Dear colleague,

The growth law for your forests,

$$\frac{L^2}{2D}+\frac{L}{k}=\frac{C_0t}{r},$$

assumes that every feed molecule that enters the forest either reaches the catalyst or leaves unchanged. In a tall forest with narrow pores this assumption can fail, because a molecule starting at the root can strike the tube walls millions of times before it leaves. Below I drop the assumption, derive the first correction and put numbers to it.

**Where the assumption enters**

The catalyst sits at the root, $x=0$, and the top of the forest is at $x=L$. Let $C(x)$ be the moles of feed carbon per volume of open pore, and $J$ the moles of carbon taken up at the root per forest area and time. Both $D$ and $k$ refer to the full forest cross-section. I keep these premises throughout:

- the concentration at the top is $C_0$;
- the profile is steady at each height;
- uptake is first order, $J=kC(0)$;
- $D$, $k$ and the molar carbon density $r$ of the forest are constant, and $L=0$ at $t=0$.

If nothing is lost on the way, the flux is the same at every depth, so $J=D\,[C_0-C(0)]/L$. This is the step that uses the assumption. Eliminating $C(0)$ gives $C_0/J=1/k+L/D$, and integrating $r\,dL/dt=J$ gives the law above.

**Dropping it**

Now let each wall collision turn a feed molecule, with probability $s\ll1$, into a gas species that neither catalyst nor walls take up. This product leaves through the top, so the pores keep their width and $r$ is unchanged. With a loss rate $\kappa C$ per forest volume, the balance becomes

$$D\,C''=\kappa C,\qquad D\,C'(0)=kC(0),\qquad C(L)=C_0 .$$

With $q=\sqrt{\kappa/D}$, the solution is $C(x)=C(0)\,[\cosh qx+(k/Dq)\sinh qx]$. The condition at the top then fixes the root flux:

$$\frac{C_0}{J}=\frac{\cosh qL}{k}+\frac{\sinh qL}{Dq}.$$

Since $r\,dL/dt=J$, integrating the right-hand side over height gives the growth law with loss:

$$\frac{\sinh qL}{qk}+\frac{\cosh qL-1}{Dq^2}=\frac{C_0t}{r}.$$

Expanding to first order in $q^2$, and so in $s$, gives

$$\frac{L^2}{2D}\left(1+\frac{q^2L^2}{12}\right)+\frac{L}{k}\left(1+\frac{q^2L^2}{6}\right)=\frac{C_0t}{r}.$$

The time to reach a given height therefore rises by a fraction between $q^2L^2/12$ (diffusion-limited) and $q^2L^2/6$ (uptake-limited).

**What the Knudsen regime does to $q$**

I model the forest as straight, parallel cylindrical pores of diameter $d$ with open area fraction $\varepsilon$ and diffusely reflecting walls. For $L\gg d$ and a mean free path much longer than $d$, Knudsen's formula gives $D=\varepsilon\bar v d/3$, with $\bar v=\sqrt{8k_BT/\pi m}$ for molecules of mass $m$. The walls receive $C\bar v/4$ per area and time, and a cylinder has wall area $4/d$ per volume, so $\kappa=\varepsilon s\bar v/d$. Hence

$$q^2=\frac{\kappa}{D}=\frac{3s}{d^2}.$$

The molecular speed and the open fraction cancel. What remains is the loss probability multiplied by the square of the aspect ratio:

$$q^2L^2=3s\,(L/d)^2 .$$

The square has a direct meaning. With $s=0$ and no uptake at the root, a molecule starting there takes a mean time $L^2/(2\bar v d/3)$ to leave through the top. It hits the wall at a rate $\bar v/d$, so it makes $3L^2/(2d^2)$ collisions. Thus $q^2L^2/2$ is the loss probability per collision times that number.

**How large it is**

Take a feed of mass 26 amu with two carbon atoms per molecule, undiluted at 100 Pa and 1000 K, and a forest 0.1 mm tall. The remaining inputs are assumed, so the results belong to this model forest:

| Assumed parameter | Value |
|---|---|
| pore diameter $d$ | 50 nm |
| open fraction $\varepsilon$ | 0.9 |
| uptake velocity $k$ | 0.1 m/s |
| carbon density $r$ | 2500 mol/m³ |
| loss probability $s$ | 5 × 10⁻⁸ |
| collision diameter $\sigma$ | 0.45 nm |

The hard-sphere mean free path, $k_BT/(\sqrt2\,\pi\sigma^2p)$, is 0.153 mm, or 3070 pore diameters, so the pores are in the Knudsen regime. The diffusivity is $D=$ 0.135 cm²/s, and the collision count $3L^2/(2d^2)$ is 6.00 × 10⁶. Even the tiny assumed $s$ then gives $q^2L^2=$ 0.600.

| Quantity at full height | First order in $s$ | Full expression |
|---|---|---|
| increase in total growth time | 8.65 % | 8.90 % |
| increase in time per added length | 21.5 % | 22.5 % |

Without loss the forest needs 142 s; the first correction adds 12.3 s. The time per added length suffers more than the total time, because the total includes the early growth, when the forest was short.

**What this means for your fits**

Suppose you plot $C_0t/(rL)$ against $L$ to read $1/k$ from the intercept and $1/(2D)$ from the slope. To first order in $s$, the plot is no longer a straight line:

$$\frac{C_0t}{rL}=\frac1k+\frac{L}{2D}+\frac{q^2L^2}{6k}+\frac{q^2L^3}{24D}.$$

At full height in the model forest, its local slope exceeds $1/(2D)$ by 69.1 %. Read as pure diffusion, that slope would give too small a $D$. The curvature also offers a way to measure the loss: the coefficient of $L^2$ divided by the intercept is $q^2/6=s/(2d^2)$.

Forest height $L$ is varied in the plot of $C_0t/(rL)$ below, with $d=$ 50 nm, $s=$ 5 × 10⁻⁸, $k=$ 0.1 m/s and $D=$ 0.135 cm²/s held fixed. Without loss the plot is a straight line; with loss it bends upward. The first-order result stays close to the full expression up to the height of the model forest, but falls visibly below it in taller forests.

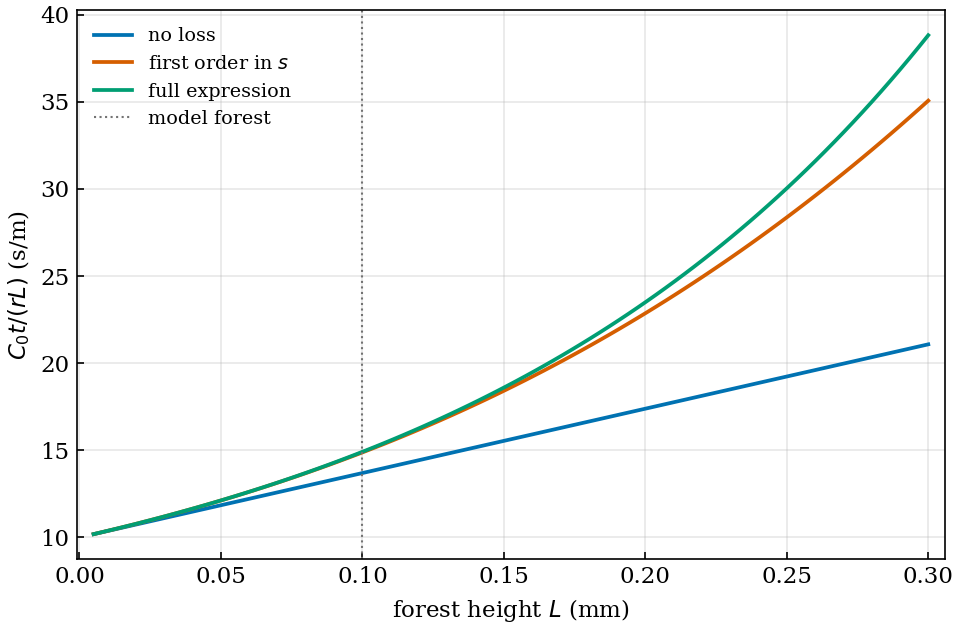

The loss also limits the parabolic stage. For diffusion to dominate while loss stays small, you need $D/k\ll L\ll1/q$. Here $D/k$ is 0.135 mm and $1/q$ is 0.129 mm. The second length is the smaller, so this forest has no such stage. Once $qL\gg1$, the growth time is proportional to $e^{qL}$, and each doubling of the time adds the same height, $(\ln2)/q$.

Changing the feed pressure does not reduce the fractional correction at a given height, provided that $T$, $s$ and $k$ stay fixed and the pores remain in the Knudsen regime: $C_0$ cancels from the ratio. Wider pores or a shorter forest do reduce $q^2L^2$.

To keep the first-order increase in growth time below 1 percent whatever the balance of uptake and diffusion, it is enough that

$$s<2f\,\frac{d^2}{L^2},$$

where $f$ is the allowed fraction. For your height and the assumed pore diameter, this means a loss probability below 5.00 × 10⁻⁹ per wall collision.